Dear Ingrid,

Which way, and how far, does the volume of titanium nitride particles suspended in your recirculating deposition chamber move when one setting is changed and the others are held? I take four changes: the nucleation rate is doubled, the growth rate is raised, the recirculated flow is doubled, and the loop filter stops capturing. One size distribution answers all four.

THE MODEL

The chamber gas, of volume V, is well mixed and in a steady state. The particles are spheres of radius r, and n(r) is their number per unit gas volume and per unit radius. Nucleation supplies B particles per unit gas volume and time, at a radius taken as zero. Each radius then grows at the same constant rate G. Particles do not merge, break up or stick to the walls.

Purge gas enters free of particles at flow Q, and an equal flow of chamber gas leaves. A second flow S passes through a filter and returns. The filter captures a fraction η of the particles, whatever their size, and the volume of the loop is taken as zero. Flows are volumes per time at chamber temperature and pressure.

The exhaust removes Qn. The loop takes out Sn and brings back (1 − η)Sn. The loss per unit gas volume is therefore (Q + ηS)n/V, which is n/T with

T = V/(Q + ηS).

This T is the mean time a particle stays suspended. It equals the purge time V/Q when ηS = 0 and is shorter otherwise.

In the steady state, growth carries particles through each size interval and removal thins them on the way:

G dn/dr = −n/T, with G n(0) = B.

The solution is

n(r) = (B/G) exp[−r/(GT)].

Integrating over all radii gives the number concentration N = BT and the mean radius GT. The suspended volume fraction is

φ = (4π/3) ∫ r³ n dr = (4π/3)(B/G) · 6(GT)⁴ = 8πBG³T⁴.

A counter that registers every particle above a radius r_d, and none below, reads

N_d = BT exp[−r_d/(GT)].

THE STARTING POINT

Take V = 20000 cm³, Q = 1000 cm³/s, S = 4000 cm³/s and r_d = 200 nm. I assume η = 0.25, B = 10000 per cm³ per second and G = 5 nm/s, so the numbers below belong to this model chamber. They give:

T = 10 s
GT = 50 nm
N = 1.00 × 10⁵ per cm³
N_d = 1830 per cm³
φ = 3.14 × 10⁻¹⁰

CHANGE 1: NUCLEATION RATE DOUBLED

Reasoning: more particles are born, but each grows at the same rate and has the same chance of removal. The distribution rises by one factor at every radius and keeps its shape. All concentrations go up, and the mean radius stays put.

Calculation: N, N_d and φ are each proportional to B, so all three double. The new volume fraction is 6.28 × 10⁻¹⁰.

CHANGE 2: GROWTH RATE MULTIPLIED BY 1.2

Reasoning: growth neither creates nor removes particles, so N cannot change. Each particle is larger at a given age, so φ must rise. With N fixed, a gain at large radii has to be paid for by a loss at small ones.

Calculation: φ varies as G³ and is multiplied by 1.73. The mean radius goes to 60 nm. For a growth factor k, the old and new distributions cross at

r× = GT · k ln k/(k − 1),

here 54.7 nm. Below this radius n falls; above it n rises. Your counter's threshold lies above the crossing, and its reading is multiplied by 1.95. The counter thus reports more particles although N is the same.

CHANGE 3: RECIRCULATED FLOW DOUBLED

Here B and G are held fixed while the flow changes.

Reasoning: particles meet the filter more often, so T falls. Doubling S doubles one of the two loss terms and leaves the purge term alone, so T falls by less than half. A shorter T acts twice: fewer particles are present, and those present have had less time to grow. The number supplies one power of T and the volume per particle three more, so φ should fall much further than N.

Calculation: T drops to 6.67 s, a factor of 0.667. N and the mean radius fall by this same factor. The volume fraction is multiplied by its fourth power, 0.198, and becomes 6.21 × 10⁻¹¹. The counter reading is multiplied by 0.0902, a deeper cut than that in φ.

The counter's response to a small change in T explains the difference:

d ln N_d/d ln T = 1 + r_d/(GT).

This exponent is 5.0 at the starting point, against 4 for φ, and it grows as T shrinks.

CHANGE 4: FILTER STOPS CAPTURING, η = 0

B, G and both flows are held at their starting values.

Reasoning: the loop now returns every particle it takes. However large S is, it removes nothing, and the purge alone limits the stay. T rises to V/Q, so particles become both more numerous and larger.

Calculation: T becomes 20 s, twice its starting value. N and the mean radius double, and φ is multiplied by 2⁴ = 16, reaching 5.03 × 10⁻⁹. The counter reading is multiplied by 14.8, slightly less than φ. Its exponent starts above 4 but falls to 3.0 as T doubles.

THE FOUR RESPONSES TOGETHER

Factors on N, on φ and on the counter reading N_d, in that order:

Nucleation doubled: 2; 2; 2
Growth raised: 1; 1.73; 1.95
Recirculated flow doubled: 0.667; 0.198; 0.0902
Filter not capturing: 2; 16; 14.8

HOW LONG TO WAIT BEFORE READING CHANGE 1

These factors compare steady states. Suppose B is stepped at time zero, with G and T held. At a later time t, particles smaller than Gt were born after the step and follow the new distribution; larger ones still follow the old. With x = t/T, the completed fraction of the change is

for N: 1 − exp(−x)
for φ: 1 − exp(−x)(1 + x + x²/2 + x³/6).

The second line is the integral of y³ exp(−y)/6 from 0 to x, where y = r/(GT). The volume lags because it is carried by large, and therefore old, particles.

One residence time after the step, N has completed a fraction 0.632 of its change and φ a fraction 0.0190. To complete a fraction 0.9, N needs 23.0 s and φ needs 66.8 s. A volume reading taken after one T would therefore miss nearly all of the doubling that the steady state will show.

The wait after change 1 is plotted as the completed fractions for N and φ against the time since B was stepped, with T held at 10 s. N climbs at once, whereas φ stays almost flat at first and crosses the line at 0.9 much later.

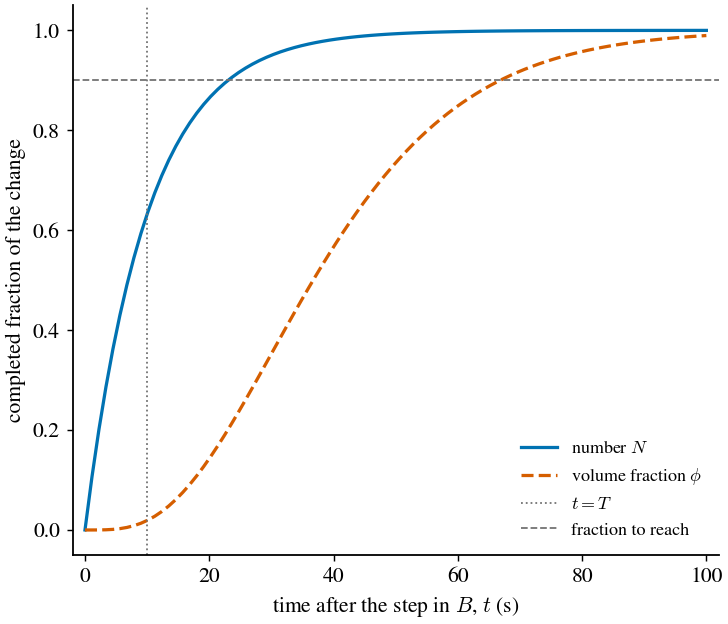

Yours,
Tomas